# Reparametrising a collective variable: free energy, geometric free energy and transition-state flux

**Conventions.** A system of classical nuclei with Cartesian coordinates $x_i$ and masses $m_i$ is in canonical equilibrium at temperature $T$. The mass-weighted coordinates are $q_i=\sqrt{m_i}\,x_i$, and $\rho(q)$ is the normalised configurational density in them. A collective variable $\xi(q)$ is smooth, with a gradient that does not vanish on the level sets considered. Its density and the conditional average on a level set are

$$p_s(s)=\langle\delta(\xi-s)\rangle,\qquad \langle A\rangle_s=\frac{\langle A\,\delta(\xi-s)\rangle}{p_s(s)} .$$

The gradient is the mass-weighted one,

$$|\nabla\xi|^2=\sum_i\left(\frac{\partial\xi}{\partial q_i}\right)^2=\sum_i\frac1{m_i}\left(\frac{\partial\xi}{\partial x_i}\right)^2 .$$

The free-energy profile is $F_s(s)=-k_BT\ln[s_0\,p_s(s)]$, where the constant $s_0$ carries the unit of $s$. For a second variable $t$ the constant is $t_0$. Maps $t=f(s)$ are smooth and strictly monotonic with $f'\neq0$.

## Problem 1. The profile under a change of variable

Derive $F_t(t)$ at $t=f(s)$ from $F_s(s)$, for increasing and for decreasing $f$.

**Solution.** The configurations with $\xi$ between $s$ and $s+ds$ are those with $f(\xi)$ in an interval of length $|f'(s)|\,ds$. Equal probability in both descriptions requires

$$p_t(t)\,|f'(s)|\,ds=p_s(s)\,ds\quad\Longrightarrow\quad p_t(t)=\frac{p_s(s)}{|f'(s)|}.$$

The modulus covers both signs of $f'$, because densities and interval lengths are positive. Taking $-k_BT\ln$ gives

$$\boxed{F_t(t)=F_s(s)+k_BT\ln\left(|f'(s)|\,\frac{s_0}{t_0}\right)}$$

With $s$ and $t$ measured in the units $s_0$ and $t_0$, this is $F_t=F_s+k_BT\ln|f'|$.

## Problem 2. Barriers depend on the parametrisation

(a) Compare the free-energy difference between two level sets $s_a$ and $s_b$ in the two variables.

(b) Let $p_s(s)=e^{-s}$ for $s>0$, with $s$ dimensionless, and let $t=1/s$. Find the stationary points of both profiles.

(c) Let $p_s>0$ on an interval. Find a map that removes every barrier there.

**Solution.** (a) The constants $s_0$ and $t_0$ cancel in the difference:

$$F_t(t_b)-F_t(t_a)=F_s(s_b)-F_s(s_a)+k_BT\ln\left|\frac{f'(s_b)}{f'(s_a)}\right| .$$

The two differences agree when $|f'|$ has the same value at both points, as it does for a linear map.

Since $dt/ds\ne0$, a stationary point of $F_t$ satisfies

$$\frac{dF_s}{ds}+k_BT\,\frac{f''(s)}{f'(s)}=0 .$$

(b) Here $F_s=k_BT\,s$, which has no stationary point for $s>0$. With $|f'|=1/s^2=t^2$,

$$p_t(t)=\frac{e^{-1/t}}{t^2},\qquad F_t=k_BT\left(2\ln t+\frac1t\right).$$

The condition $2/t-1/t^2=0$ gives $t=1/2$. There the second derivative of $F_t/k_BT$ is $-2/t^2+2/t^3=8>0$, so $F_t$ has a minimum that $F_s$ lacks.

(c) Take the cumulative probability $f(s)=\int^s p_s(s')\,ds'$. It is strictly increasing with $f'=p_s$, so $p_t=p_s/p_s=1$. The profile $F_t$ is constant, and a barrier of any height in $F_s$ has disappeared. The height of a maximum of $F$ is therefore a joint property of the system and of the chosen label.

## Problem 3. The geometric free energy

Define

$$F_G(s)=F_s(s)-k_BT\ln\left(\frac{\lambda_0}{s_0}\,\langle|\nabla\xi|\rangle_s\right),$$

where the constant $\lambda_0$ carries the unit of $q$, a length times the square root of a mass. Show that $F_G$ has the same value on a given level set for $\xi$ and for $f(\xi)$.

**Solution.** Inserting the definition of $F_s$ gives the compact form

$$F_G(s)=-k_BT\ln\left[\lambda_0\,\langle|\nabla\xi|\rangle_s\,p_s(s)\right].$$

It remains to transform the product in the bracket.

*Conditional average.* For a monotonic map, $\delta(f(\xi)-f(s))=\delta(\xi-s)/|f'(s)|$. The factor $1/|f'(s)|$ appears in the numerator and in the denominator of the conditional average and cancels. Hence $\langle A\rangle_{t=f(s)}=\langle A\rangle_s$ for every observable $A$.

*Gradient.* The chain rule gives $|\nabla f(\xi)|=|f'(\xi)|\,|\nabla\xi|$. On the level set $f'(\xi)=f'(s)$ is a constant, so

$$\langle|\nabla f(\xi)|\rangle_t=|f'(s)|\,\langle|\nabla\xi|\rangle_s .$$

*Product.* With the density from Problem 1,

$$\langle|\nabla f(\xi)|\rangle_t\;p_t(t)=|f'(s)|\,\langle|\nabla\xi|\rangle_s\,\frac{p_s(s)}{|f'(s)|}=\langle|\nabla\xi|\rangle_s\,p_s(s).$$

Therefore

$$\boxed{F_G^{(t)}(f(s))=F_G^{(s)}(s)}$$

The positions of the maxima and minima of $F_G$, as level sets in configuration space, and the differences between them are invariant too.

## Problem 4. What the geometric free energy measures

(a) Show that $\langle|\nabla\xi|\rangle_s\,p_s(s)$ is the integral of $\rho$ over the level set $\xi=s$.

(b) For two dimensionless coordinates with locally uniform density and $\xi=\sqrt{q_1^2+q_2^2/4}$, compute $\langle|\nabla\xi|\rangle_s$ and compare it with the root mean square of $|\nabla\xi|$.

**Solution.** (a) Let $dA$ be the surface element of the level set in the space of the $q_i$. The layer between $\xi=s$ and $\xi=s+ds$ has the local thickness $ds/|\nabla\xi|$. For any observable $A$ this gives

$$\langle A\,\delta(\xi-s)\rangle=\int_{\xi=s}\frac{A\,\rho}{|\nabla\xi|}\,dA .$$

The choice $A=|\nabla\xi|$ removes the denominator:

$$\langle|\nabla\xi|\rangle_s\,p_s(s)=\int_{\xi=s}\rho\,dA .$$

The right-hand side contains the surface and the density, and no label of the surface. This is the geometric reason for the invariance in Problem 3.

(b) The level set is an ellipse, $q_1=s\cos\theta$ and $q_2=2s\sin\theta$, with $dq_1dq_2=2s\,ds\,d\theta$. The conditional distribution of $\theta$ is therefore uniform. The gradient has the components $\cos\theta$ and $\tfrac12\sin\theta$, so

$$\langle|\nabla\xi|\rangle_s=\frac1{2\pi}\int_0^{2\pi}\sqrt{\cos^2\theta+\tfrac14\sin^2\theta}\;d\theta .$$

The value is 0.7710. The root mean square is $\sqrt{5/8}$, or 0.7906. The two differ because $|\nabla\xi|$ varies along the ellipse, and the surface integral requires the first.

As a check, the arc-length element is $s\sqrt{\sin^2\theta+4\cos^2\theta}\,d\theta=2s\,|\nabla\xi|\,d\theta$. Integrating it gives the perimeter $4\pi s\,\langle|\nabla\xi|\rangle_s$, in agreement with (a).

## Problem 5. The transition-state flux

Derive the equilibrium rate $J(s)$ of crossings of the level set $\xi=s$ in the direction of increasing $\xi$. Then give the transition-state rate constant for leaving the region $A$, defined by $\xi<s^\ddagger$.

**Solution.** The crossing rate is

$$J(s)=\langle\dot\xi\,\Theta(\dot\xi)\,\delta(\xi-s)\rangle,\qquad \dot\xi=\sum_i\frac{\partial\xi}{\partial x_i}\,\dot x_i ,$$

where $\Theta$ is the unit step. At a fixed configuration the velocities $\dot x_i$ are independent Gaussian variables with mean zero and variance $k_BT/m_i$. Their linear combination $\dot\xi$ is Gaussian with mean zero and variance

$$\sigma^2=\sum_i\left(\frac{\partial\xi}{\partial x_i}\right)^2\frac{k_BT}{m_i}=k_BT\,|\nabla\xi|^2 .$$

The mass-weighted gradient enters at this point. The average over the positive half of the velocity distribution is

$$\int_0^\infty v\,\frac{e^{-v^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dv=\frac{\sigma}{\sqrt{2\pi}}=\sqrt{\frac{k_BT}{2\pi}}\;|\nabla\xi| .$$

Averaging over the configurations on the level set gives

$$\boxed{J(s)=\sqrt{\frac{k_BT}{2\pi}}\;\langle|\nabla\xi|\rangle_s\,p_s(s)=\sqrt{\frac{k_BT}{2\pi}}\;\frac{e^{-F_G(s)/k_BT}}{\lambda_0}}$$

For a decreasing map the direction of increasing $t$ is the opposite one. The distribution of $\dot\xi$ is even, so the two one-way fluxes are equal and $J$ keeps its value.

The rate constant divides the flux by the population of $A$:

$$k_{\rm TST}=\frac{J(s^\ddagger)}{P_A},\qquad P_A=\int_A p_s(s)\,ds .$$

$P_A$ is the probability of a set of configurations and does not depend on the label. Hence $k_{\rm TST}$ is invariant for a given dividing surface.

At fixed temperature $J$ decreases as $F_G$ increases. A maximum of $F_G$ therefore marks the level set of locally smallest flux.

## Problem 6. Gradients of $r$ and $\ln r$

Two hydrogen atoms of mass $m$ at $\mathbf x_1$ and $\mathbf x_2$ are a distance $r=|\mathbf x_1-\mathbf x_2|$ apart, next to a copper surface whose atoms may move. Find the mass-weighted gradients of $r$ and of $t=\ln(r/r_0)$, and the relations between $F_r$, $F_t$ and $F_G$.

**Solution.** With the unit vector $\mathbf n=(\mathbf x_1-\mathbf x_2)/r$, the derivatives of $r$ are $\mathbf n$ for atom 1, $-\mathbf n$ for atom 2 and zero for every copper atom. Therefore

$$|\nabla r|^2=\frac1m+\frac1m=\frac1\mu,\qquad \mu=\frac m2,\qquad |\nabla t|=\frac{|\nabla r|}{r}=\frac1{r\sqrt\mu} .$$

Both gradients are constant on a level set, so each equals its own conditional average. Take $r_0$ also as the unit constant of $F_r$, and $t_0=1$. With $f'(r)=1/r$, Problem 1 gives

$$F_t=F_r-k_BT\ln\frac r{r_0} .$$

The geometric free energy computed from $r$ is

$$F_G=F_r-k_BT\ln\frac{\lambda_0}{r_0\sqrt\mu} .$$

Computed from $t$ it is

$$F_G=F_t-k_BT\ln\frac{\lambda_0}{r\sqrt\mu}=F_r-k_BT\ln\frac r{r_0}-k_BT\ln\frac{\lambda_0}{r\sqrt\mu},$$

in which $r$ cancels and the first expression returns. For the H–H distance $F_G$ differs from $F_r$ by a constant, so the two have the same barrier.

## Problem 7. Application: H₂ dissociation on a model of Cu(111)

One H₂ molecule is in a simulation cell above a Cu(111) surface at 600 K. The hydrogen mass is 1.008 amu. The profile along $r$ is modelled by

$$F_r(r)=C+B\,h(x),\qquad h(x)=3x^2-2x^3,\qquad x=\frac{r-r_a}{\Delta},\qquad \Delta=r_b-r_a,$$

for $0<r<r_b+\Delta/2$. The assumed parameters are $r_a=$ 0.8 Å, $r_b=$ 1.2 Å and $B=$ 0.6 eV. The constant $C$ cancels below, and $r_0=r_a$. The numbers that follow are those of this model.

(a) Find the barrier in $r$, in $t=\ln(r/r_0)$ and in $F_G$.

(b) Compute $k_{\rm TST}$ for the dividing surface $r=r_b$ from both variables.

(c) What error follows from using the barriers of $F_r$ and $F_t$ in an exponential with one common prefactor?

**Solution.** (a) From $h'(x)=6x(1-x)$, the profile $F_r$ has its minimum at $r_a$, its maximum at $r_b$ and the barrier $B$.

For $F_t$ the stationary condition is $dF_r/dr=k_BT/r$, or

$$6x(1-x)\left(\frac{r_a}{\Delta}+x\right)=\frac{k_BT}{B}.$$

In the range of the model the left-hand side is positive for $0<x<1$ alone. There its logarithm is a sum of concave functions, so there are at most two solutions $x_1<x_2$. Numerical solution finds both. The slope of $F_t$ changes from negative to positive at $x_1$, the minimum, and back at $x_2$, the maximum. With $r_j=r_a+\Delta x_j$, the barrier is

$$B_t=B\,[h(x_2)-h(x_1)]-k_BT\ln\frac{r_2}{r_1} .$$

Since $h$ increases from 0 to 1 between $x=0$ and $x=1$, and $r_2>r_1$, it follows that $B_t<B$.

| Profile | Minimum at $r$ (Å) | Maximum at $r$ (Å) | Barrier (meV) |
|---|---|---|---|
| $F_r$ | 0.8000 | 1.2000 | 600.00 |
| $F_t$ | 0.8029 | 1.1981 | 579.17 |
| $F_G$, from $r$ or $t$ | 0.8000 | 1.2000 | 600.00 |

Between the fixed distances $r_a$ and $r_b$, the difference in $F_t$ is $B-k_BT\ln(r_b/r_a)$, which is 579.04 meV. The barrier $B_t$ is larger than this, because its end points are the minimum and the maximum of $F_t$ itself.

The distance $r$ is varied around the top of the barrier, and the free energies are plotted from the minimum of each profile, at fixed $T=$ 600 K, $r_a=$ 0.8 Å, $r_b=$ 1.2 Å and $B=$ 0.6 eV. $F_r$ and $F_G$ share one curve, while the maximum of $F_t$ lies 20.8 meV lower and at a slightly smaller $r$.

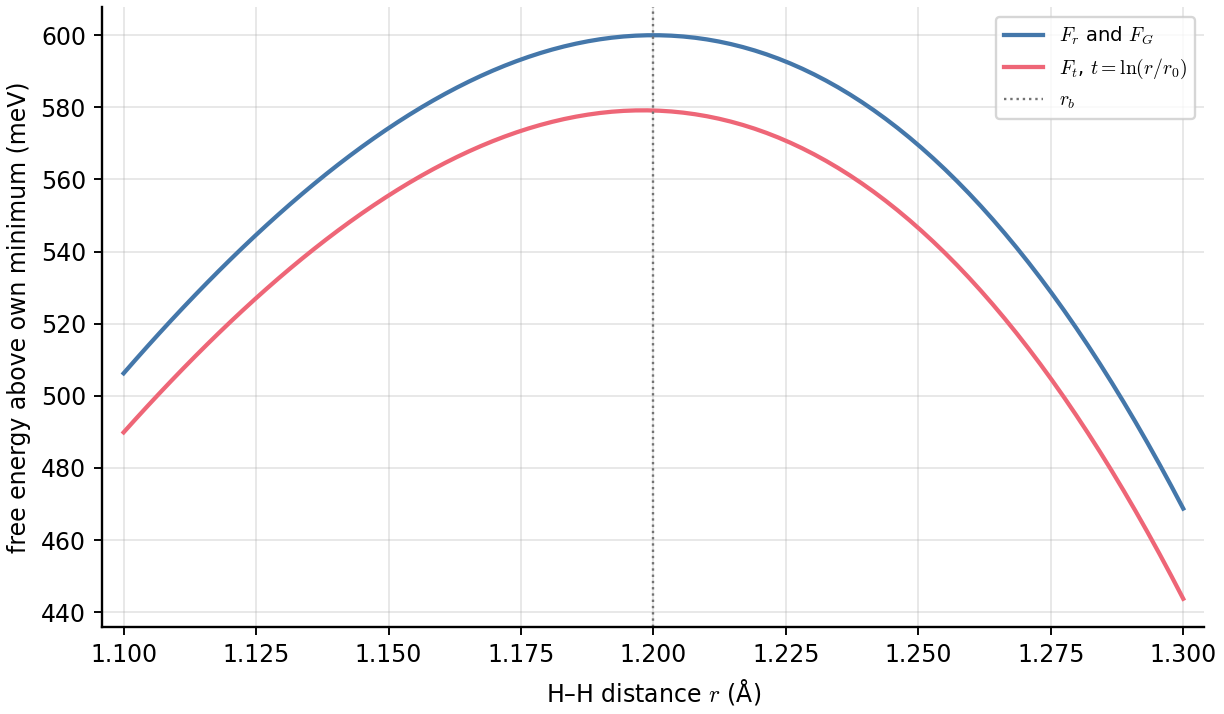

(b) In the variable $r$, Problems 5 and 6 give

$$k_{\rm TST}=\sqrt{\frac{k_BT}{2\pi\mu}}\;\frac{e^{-B/k_BT}}{\displaystyle\int_0^{r_b}e^{-B\,h(x)/k_BT}\,dr} .$$

The velocity factor is 1260 m/s, the integral is 0.122 Å, and the rate constant is 9.406 × 10⁸ $\mathrm{s^{-1}}$.

In the variable $t$ the gradient at the dividing surface is $1/(r_b\sqrt\mu)$, and the density is proportional to $(r/r_0)\,e^{-Bh/k_BT}$:

$$k_{\rm TST}=\frac1{r_b}\sqrt{\frac{k_BT}{2\pi\mu}}\;\frac{(r_b/r_0)\,e^{-B/k_BT}}{\displaystyle\int_{-\infty}^{\ln(r_b/r_0)}e^{t}\,e^{-B\,h(x)/k_BT}\,dt},\qquad r=r_0e^{t} .$$

This evaluates to 9.406 × 10⁸ $\mathrm{s^{-1}}$, the same rate constant. The factor $1/r_b$ from the gradient cancels the factor $r_b$ from the density, and $r_0e^t\,dt=dr$ makes the integrals agree.

(c) Exponentials $e^{-B/k_BT}$ and $e^{-B_t/k_BT}$ with one common prefactor give estimates in the ratio

$$\frac{e^{-B_t/k_BT}}{e^{-B/k_BT}}=e^{(B-B_t)/k_BT},$$

which is 1.50. This factor comes from the change of label from $r$ to $\ln r$; the molecule, the surface and the temperature are the same.

The maximum of $F_t$ also selects another dividing surface, $r=r_2$. By Problem 5 the flux through it exceeds the flux through $r=r_b$ by the factor $e^{B[1-h(x_2)]/k_BT}$, an excess of 0.081 percent. The maximum of $F_G$ selects $r=r_b$ in both variables, and with it the smallest flux near the barrier.